Generalised Kohn–Sham equations of a global hybrid

1. Statement

A global hybrid replaces a fixed fraction a of semilocal exchange by the Fock exchange of one Slater determinant. Its stationary orbitals are eigenfunctions of a Hermitian operator that contains the same fraction a of the nonlocal exchange operator.

Conventions. Hartree atomic units are used. The electrons are nonrelativistic, and the fixed nuclei produce a real, spin-independent potential v(r). For the LiH molecule, which has four electrons,

v(r) = −3/|r − R_Li| − 1/|r − R_H|.

The constant repulsion of the nuclei is left out of the energy. For each spin σ = ↑, ↓ there is a fixed number of orthonormal orbitals φ_iσ(r), real or complex, each holding one electron. The indices i and j run over occupied orbitals, integrals extend over all space, and ⟨ψ|ξ⟩ = ∫ ψ* ξ d³r. The density matrix and the densities are

γ_σ(r,r′) = Σ_i φ_iσ(r) φ*_iσ(r′),
n_σ(r) = γ_σ(r,r),   n = n↑ + n↓.   (1)

The kinetic, Hartree and Fock exchange energies are

T_s = ½ Σ_iσ ∫ |∇φ_iσ|² d³r,
U = ½ ∬ n(r) n(r′)/|r − r′| d³r d³r′,
E_x^F = −½ Σ_σ ∬ |γ_σ(r,r′)|²/|r − r′| d³r d³r′.   (2)

The semilocal part collects the remaining exchange and all of the correlation. It is the integral of a real function f of the spin densities and their gradients:

E_sl = (1 − a) E_x^sl + E_c^sl = ∫ f(n↑, n↓, ∇n↑, ∇n↓) d³r.   (3)

With a constant a between 0 and 1, the hybrid energy is

E = T_s + ∫ v n d³r + U + a E_x^F + E_sl.   (4)

Define the local potentials

v_H(r) = ∫ n(r′)/|r − r′| d³r′,
v_sl,σ = ∂f/∂n_σ − ∇·(∂f/∂∇n_σ) = (1 − a) v_x,σ^sl + v_c,σ^sl,   (5)

where v_x,σ^sl and v_c,σ^sl follow by the same rule from the integrands of E_x^sl and E_c^sl. Define also the nonlocal operator

(K_σ ψ)(r) = ∫ γ_σ(r,r′) ψ(r′)/|r − r′| d³r′,   (6)

which is built from the occupied orbitals of the same spin as the function it acts on. It is Hermitian because γ*_σ(r,r′) = γ_σ(r′,r). The orbitals, their variations and f are taken to be regular enough that the integrals and first variations exist, surface terms vanish, and the operator in (7) maps each occupied orbital to a square-integrable function.

Theorem. The energy (4) is stationary under variations that preserve orthonormality if and only if the occupied orbitals, after a unitary mixing within each spin, satisfy

F_σ φ_iσ = ε_iσ φ_iσ,
F_σ = −½∇² + v + v_H − a K_σ + (1 − a) v_x,σ^sl + v_c,σ^sl.   (7)

At such a solution

E = Σ_iσ ε_iσ − U − a E_x^F + E_sl − Σ_σ ∫ n_σ v_sl,σ d³r.   (8)

Equations (7) are the generalised Kohn–Sham equations. They are self-consistency conditions, since F_σ depends on its own occupied eigenfunctions. For a = 0 they are Kohn–Sham equations with a local potential. For a = 1 and E_c^sl = 0 they are the Hartree–Fock equations.

2. Variation of the explicit density functionals

Both derivations use the first variations of U and E_sl with respect to the densities. The Coulomb kernel is symmetric in r and r′, so the two factors n in U contribute equally and cancel the ½. In E_sl the integrand changes by

δf = Σ_σ [(∂f/∂n_σ) δn_σ + (∂f/∂∇n_σ)·∇δn_σ],

and integration by parts moves the gradient off δn_σ. With the definitions (5),

δU = ∫ v_H δn d³r,   δE_sl = Σ_σ ∫ v_sl,σ δn_σ d³r.   (9)

3. First derivation: Lagrange multipliers for the orbitals

Variation of each term. Let each orbital change by δφ_iσ, and write c.c. for the complex conjugate of the preceding term. To first order,

δγ_σ(r,r′) = Σ_i [δφ_iσ(r) φ*_iσ(r′) + φ_iσ(r) δφ*_iσ(r′)],   (10)

and δn_σ is the value of this at r′ = r. One integration by parts gives

δT_s = Σ_iσ ⟨δφ_iσ|−½∇² φ_iσ⟩ + c.c.

Inserting δn_σ into (9) and into the external energy gives

δ(∫ v n d³r + U + E_sl) = Σ_iσ ⟨δφ_iσ|(v + v_H + v_sl,σ) φ_iσ⟩ + c.c.

In the Fock energy write |γ_σ(r,r′)|² = γ_σ(r′,r) γ_σ(r,r′). The variations of the two factors turn into each other when r and r′ are interchanged, so

δE_x^F = −Σ_σ ∬ γ_σ(r′,r) δγ_σ(r,r′)/|r − r′| d³r d³r′.

The second term of (10) contributes

−Σ_iσ ∫ δφ*_iσ(r′) [∫ γ_σ(r′,r) φ_iσ(r)/|r − r′| d³r] d³r′.

By (6) the bracket is (K_σ φ_iσ)(r′). The first term of (10) contributes the complex conjugate. Hence

δE_x^F = −Σ_iσ ⟨δφ_iσ|K_σ φ_iσ⟩ + c.c.

The operator carries the spin of the varied orbital because E_x^F is a sum of one term for each spin. Adding the pieces with the weights of (4),

δE = Σ_iσ ⟨δφ_iσ|F_σ φ_iσ⟩ + c.c.   (11)

The constraints. Treat one spin at a time and drop its label. The conditions ⟨φ_i|φ_j⟩ = δ_ij are independent: for any Hermitian matrix M, the variation δφ_i = ½ Σ_j φ_j M_ji changes the overlap matrix by M. The Lagrange multiplier rule therefore applies. With a Hermitian matrix of multipliers λ, the function

L = E − Σ_ij λ_ji (⟨φ_i|φ_j⟩ − δ_ij)

is real, and it must be stationary under unrestricted variations. By (11),

δL = Σ_i ⟨δφ_i|F φ_i − Σ_j φ_j λ_ji⟩ + c.c.

Vary a single orbital. The condition δL = 0 makes the real part of its bracket vanish. The same variation multiplied by the imaginary unit makes the imaginary part vanish. Since δφ_i is arbitrary,

F φ_i = Σ_j φ_j λ_ji,   λ_ji = ⟨φ_j|F φ_i⟩.   (12)

Canonical orbitals. Choose a unitary matrix Q for which Q†λQ is diagonal, with real entries ε_k, and set φ′_k = Σ_i φ_i Q_ik. Because QQ† = 1,

Σ_k φ′_k(r) φ′_k*(r′) = Σ_ij φ_i(r) (QQ†)_ij φ*_j(r′) = γ(r,r′).

The density matrix is unchanged, and with it E and F. Then (12) gives

F φ′_k = Σ_j φ_j (λQ)_jk = ε_k φ′_k,

which is (7). Conversely, orbitals that obey (7) obey (12) with a diagonal λ. They give δL = 0, and δL equals δE for variations that preserve orthonormality.

The energy. Take the scalar product of (7) with φ_iσ and sum over the occupied orbitals. The Hartree potential gives ∫ n v_H d³r = 2U. The exchange operator gives

Σ_iσ ⟨φ_iσ|K_σ φ_iσ⟩ = Σ_σ ∬ γ_σ(r,r′) γ_σ(r′,r)/|r − r′| d³r d³r′ = −2E_x^F.

Therefore

Σ_iσ ε_iσ = T_s + ∫ v n d³r + 2U + 2a E_x^F + Σ_σ ∫ n_σ v_sl,σ d³r.   (13)

Solving (13) for T_s + ∫ v n d³r and inserting the result in (4) gives (8). The terms −U and −a E_x^F in (8) remove the double counting of the two energies that are quadratic in the density matrix.

4. Second derivation: an auxiliary many-electron Hamiltonian

Operators. Extend the occupied orbitals to a complete orthonormal set φ_p, with the spin now included in the label. The indices p, q, k, l run over the whole set, i and j over its occupied members, and m over its unoccupied members. The fermion operators obey c_p c†_q + c†_q c_p = δ_pq, and any two annihilators anticommute. The determinant Φ satisfies c_m Φ = 0 and c†_i Φ = 0. With h = −½∇² + v, define

Ĥ₀ = Σ_pq h_pq c†_p c_q,
Ŵ = ½ Σ_pqkl ⟨pq|kl⟩ c†_p c†_q c_l c_k,
⟨pq|kl⟩ = ∬ φ*_p(r) φ*_q(r′) φ_k(r) φ_l(r′)/|r − r′| d³r d³r′.

The integral is set to zero unless p and k have the same spin and q and l have the same spin. It has the symmetry ⟨pq|kl⟩ = ⟨qp|lk⟩.

Rewriting the energy. Two electrons removed from Φ must be restored to the same two orbitals for the overlap with Φ to be nonzero. For occupied p and q this gives

⟨Φ|c†_p c†_q c_l c_k|Φ⟩ = δ_pk δ_ql − δ_pl δ_qk,   (14)

and the expectation value is zero if p or q is unoccupied. It follows that

⟨Φ|Ŵ|Φ⟩ = ½ Σ_ij (⟨ij|ij⟩ − ⟨ij|ji⟩) = U + E_x^F.

Since ⟨Φ|Ĥ₀|Φ⟩ = T_s + ∫ v n d³r, the hybrid energy can be written as

E = ⟨Φ|Ĥ₀ + aŴ|Φ⟩ + D,   D = (1 − a) U + E_sl.   (15)

The first term is the energy of a determinant whose electrons interact through a/|r − r′|. The remainder D is an explicit functional of the spin densities. By (9) its derivative is the local potential

w_σ = (1 − a) v_H + v_sl,σ.

Evaluate w for the determinant Φ under study, hold it fixed, and define

Ĥ = Ĥ₀ + aŴ + Σ_pq w_pq c†_p c_q.   (16)

The expectation value of the last term in any determinant is Σ_σ ∫ w_σ n_σ d³r, with the densities of that determinant. Its first-order change about Φ equals δD. Thus E and the expectation value of Ĥ have the same first variation at Φ.

Stationarity. A first-order change that preserves orthonormality has the form

δφ_i = Σ_j φ_j X_ji + Σ_m φ_m z_mi,

where X is anti-Hermitian, the z_mi are arbitrary complex numbers, and both connect orbitals of equal spin. The part X multiplies Φ by 1 + tr X. This is a change of phase, because tr X is imaginary. The part z is produced by the unitary operator exp(Â), with

Â = Σ_mi (z_mi c†_m c_i − z*_mi c†_i c_m),

so that δΦ = Σ_mi z_mi c†_m c_i Φ. Consequently

δE = 2 Re Σ_mi z*_mi ⟨Φ|c†_i c_m Ĥ|Φ⟩.

Stationarity is therefore equivalent to the Brillouin condition for Ĥ:

⟨Φ|c†_i c_m Ĥ|Φ⟩ = 0 for all i and m of equal spin.   (17)

The matrix element. The anticommutation rules give

[c_p, c†_q c_k] = δ_pq c_k,
[c_p, c†_k c†_l] = δ_pk c†_l − δ_pl c†_k.

Applied to Ŵ, the second rule produces two sums. They are equal by the symmetry of the integrals and the anticommutation of the annihilators, and so they cancel the ½:

[c_p, Ĥ] = Σ_q (h + w)_pq c_q + a Σ_qkl ⟨pq|kl⟩ c†_q c_l c_k.   (18)

Multiply from the left by c†_i and use (14):

⟨Φ|c†_i [c_p, Ĥ]|Φ⟩ = (h + w)_pi + a Σ_j (⟨pj|ij⟩ − ⟨pj|ji⟩).

In the first sum j runs over both spins, and the sum is the matrix element (v_H)_pi. In the second sum the spin rule restricts j to the spin of i, and comparison with (6) shows that the sum is K_pi. The one-electron operator on the right is thus

h + w + a v_H − aK = h + v_H + v_sl − aK.

The fraction a of the Hartree potential comes from Ŵ and the fraction 1 − a from D. Together they make this operator the F of (7):

⟨Φ|c†_i [c_p, Ĥ]|Φ⟩ = F_pi.   (19)

For p = m the term with c_m on the right vanishes, because c_m Φ = 0. Condition (17) then reads F_mi = 0, and elements between opposite spins are zero in any case. By completeness, Fφ_i lies in the space of the occupied orbitals of its own spin. This space has finite dimension and F is Hermitian, so the spectral theorem provides an orthonormal basis of it made of eigenfunctions of F. The change to that basis multiplies Φ by a phase, and (7) follows. Conversely, (7) gives F_mi = 0 and hence (17).

The energy. Multiply (18) from the left by c†_p and sum over all p. The result is the operator identity

Σ_p c†_p [c_p, Ĥ] = Ĥ₀ + Σ_pq w_pq c†_p c_q + 2aŴ.

In the expectation value with Φ the unoccupied p drop out, and by (19) each occupied p gives F_ii = ε_i. Hence

Σ_i ε_i = ⟨Φ|Ĥ₀|Φ⟩ + Σ_σ ∫ w_σ n_σ d³r + 2a (U + E_x^F).

Eliminating ⟨Φ|Ĥ₀|Φ⟩ from (15) gives

E = Σ_i ε_i − a (U + E_x^F) + D − Σ_σ ∫ w_σ n_σ d³r.

The last sum equals 2(1 − a) U + Σ_σ ∫ n_σ v_sl,σ d³r. The coefficient of U is then −a + (1 − a) − 2(1 − a) = −1, and the expression is (8).

Meaning of the eigenvalues. For p = i, equation (19) reads

ε_i = ⟨Φ|Ĥ|Φ⟩ − ⟨c_i Φ|Ĥ|c_i Φ⟩.

Removing the electron from φ_i with all other orbitals frozen therefore changes the expectation value of Ĥ by −ε_i. By (15) and (16), the change of E differs from this by the part of the change of D that is not linear in the removed density ρ_i = |φ_i|². As U is quadratic in the density,

E[c_i Φ] − E[Φ] = −ε_i + ½ (1 − a) ⟨ii|ii⟩ + Δ_i,
Δ_i = E_sl[n − ρ_i] − E_sl[n] + ∫ v_sl ρ_i d³r,   (20)

where ρ_i is subtracted in its own spin channel and v_sl is the potential of that channel. For a = 1 and E_c^sl = 0 the two corrections vanish, and (20) is Koopmans' theorem.

5. What each route assumes

Both routes assume a single determinant with integer occupations, orbitals of definite spin, and a fraction a that is independent of position and density. Both require E_sl to depend on the orbitals through the spin densities and their gradients, with the first variation (9). Both work at first order, so (7) and (8) hold at minima and saddle points alike, whatever the order of the occupied and unoccupied eigenvalues. Neither invokes the Hohenberg–Kohn theorem or the existence of a local potential that reproduces the density.

The first route assumes that the orbitals can be varied freely, so that the multiplier rule applies and a vanishing scalar product with every δφ_i gives the differential equation (12). To reach canonical form it uses the invariance of the density matrix under unitary mixing. It needs no many-electron wavefunction and no relation between U and E_x^F. Of the exchange kernel it uses reality and symmetry. It therefore also proves (7) and (8) when 1/|r − r′| is replaced in E_x^F and K_σ by another real symmetric kernel for which the integrals exist.

The second route assumes the fermion algebra and the expectation value (14) of a determinant. For the splitting (15) it uses the fact that E_x^F is the exchange part of a two-electron operator whose direct part is an explicit functional of the density. It uses no multipliers and does not differentiate E_x^F: the operator K and its sign come from anticommutation. Completeness of the orbital set turns F_mi = 0 into a differential equation. With a finite orthonormal basis the same steps give (7) as a matrix eigenvalue problem and leave (8) and (20) unchanged.

6. A three-function model of the LiH molecule

Take three real orthonormal functions: χ₁ for the Li core, χ₂ for the Li valence shell and χ₃ for H. Two electrons of each spin occupy them. The model is defined by the Coulomb integrals ⟨μν|μν⟩ = J_μν between these functions, with all other Coulomb integrals set to zero. Its parameters are assumed, and the results below are those of the model. In hartree the assumed values are

h₁₁ = −4.8, h₂₂ = −1.0, h₃₃ = −1.5, h₂₃ = −0.05, h₁₂ = h₁₃ = 0,
J₁₁ = 1.6, J₂₂ = 0.25, J₃₃ = 0.6, J₁₂ = 0.3, J₁₃ = 0.3, J₂₃ = 0.2.

The populations n_μσ and n_μ = n_μ↑ + n_μ↓ take the place of the densities. The semilocal energies are given the assumed forms

E_x^sl = −½ κ Σ_μσ J_μμ (2n_μσ)^(4/3),
E_c^sl = −b Σ_μ n_μ²/(1 + n_μ),

with assumed constants κ = 0.35 and b = 0.03 hartree. For a closed shell with the real density matrix P for each spin, n_μ = 2P_μμ. The one-electron energy is 2 tr(hP), and

U = ½ Σ_μν J_μν n_μ n_ν,   E_x^F = −Σ_μν J_μν P_μν².

The operator (7) becomes the matrix

F_μν = h_μν + δ_μν (Σ_τ J_μτ n_τ + v_sl,μ) − a J_μν P_μν,
v_sl,μ = −(4/3)(1 − a) κ J_μμ n_μ^(1/3) − b n_μ (n_μ + 2)/(1 + n_μ)².

The local potentials are diagonal, while the Fock term also changes the off-diagonal elements.

Occupy φ₁ = χ₁ and φ₂ = χ₂ sin θ + χ₃ cos θ, leaving φ₃ = χ₂ cos θ − χ₃ sin θ empty. Then F₁₂ = F₁₃ = 0, so φ₁ is an eigenvector for every θ. Since dφ₂/dθ = φ₃, equation (11) summed over both spins gives

dE/dθ = 4 ⟨φ₃|F φ₂⟩ = 4 [(F₂₂ − F₃₃) sin θ cos θ + F₂₃ cos 2θ],

where F₂₂, F₃₃ and F₂₃ are elements in the χ basis. The vanishing of this derivative is the Brillouin condition (17). The table gives its root between 0 and π/4, the population on H, the eigenvalues of F, and the energy from (4) and from (8). Angles are in radians and energies in hartree.

a | θ | n₃ | ε₁ | ε₂ | ε₃ | E from (4) | E from (8)
0 | 0.3891 | 1.712 | -1.9674 | -0.1965 | -0.0540 | -9.07015 | -9.07015
1/4 | 0.3637 | 1.747 | -2.1322 | -0.2365 | -0.0361 | -9.12957 | -9.12957
1/2 | 0.3376 | 1.781 | -2.2970 | -0.2792 | -0.0192 | -9.18967 | -9.18967
1 | 0.2870 | 1.840 | -2.6267 | -0.3731 | 0.0110 | -9.31180 | -9.31180

In each row the occupied orbitals belong to the two lowest eigenvalues. The gap ε₃ − ε₂ grows from row to row, from 3.88 eV at a = 0 to 10.5 eV at a = 1.

For a = 1/4, direct minimisation of E(θ) on the same interval gives θ = 0.3637, the root in the table. The terms of (8) are, in hartree,

2(ε₁ + ε₂) = -4.7375,
−U = -5.4120,
−a E_x^F = 0.5265,
E_sl = -1.4751,
−Σ_μ n_μ v_sl,μ = 1.9685,

and their sum is E = -9.1296 hartree. At the same a, removing one electron from φ₂ with frozen orbitals costs 10.00 eV. By (20) this consists of −ε₂ = 6.44 eV, the Hartree term ½(1 − a)⟨22|22⟩ = 5.16 eV evaluated with φ₂, and the semilocal term Δ₂ = -1.60 eV.

The energy of removing one electron from φ₂ with frozen orbitals is plotted against a together with its three terms in (20), with θ self-consistent at each a and all other parameters fixed. It hardly changes, being 9.99 eV at a = 0 and 10.10 eV at a = 1, whereas −ε₂ rises from 5.35 eV to 10.15 eV as the two corrections shrink. At a = 1 the Hartree term vanishes, and the only departure from Koopmans' theorem is the correlation part of Δ₂, which is -0.05 eV.

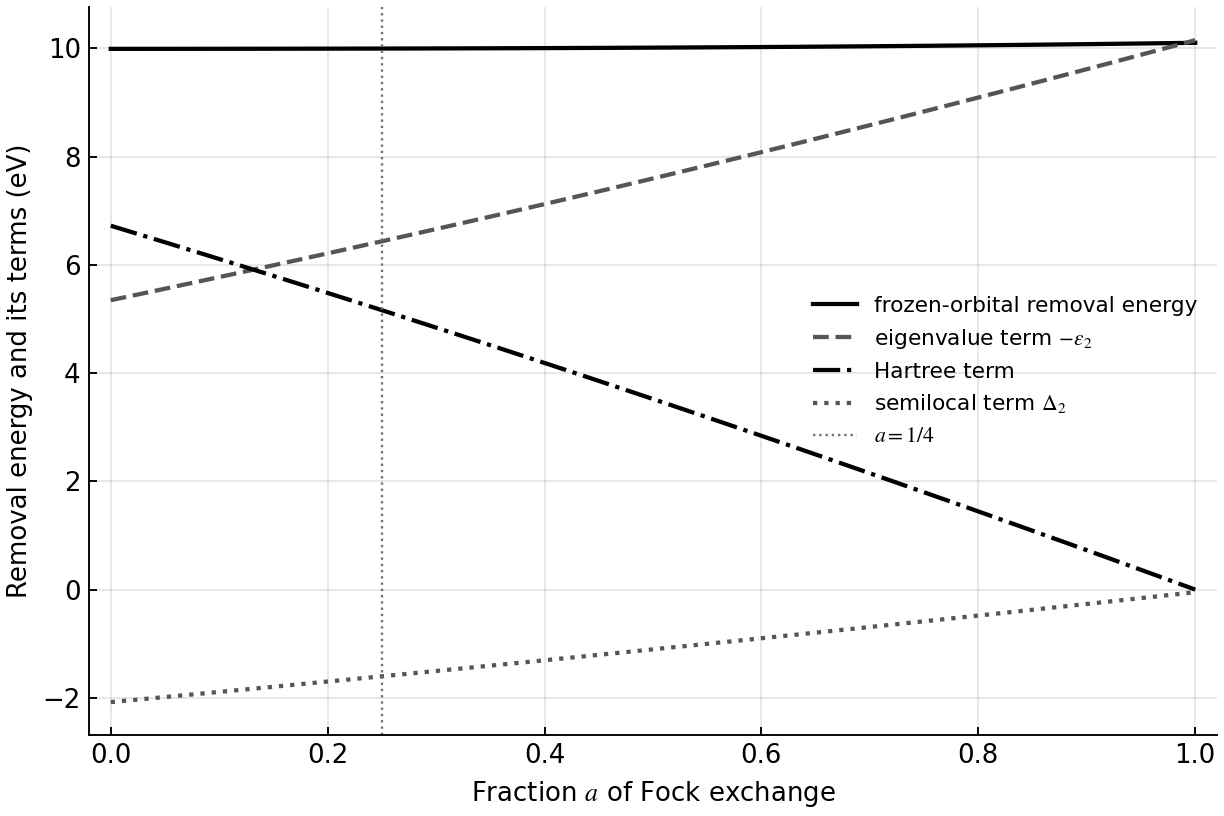

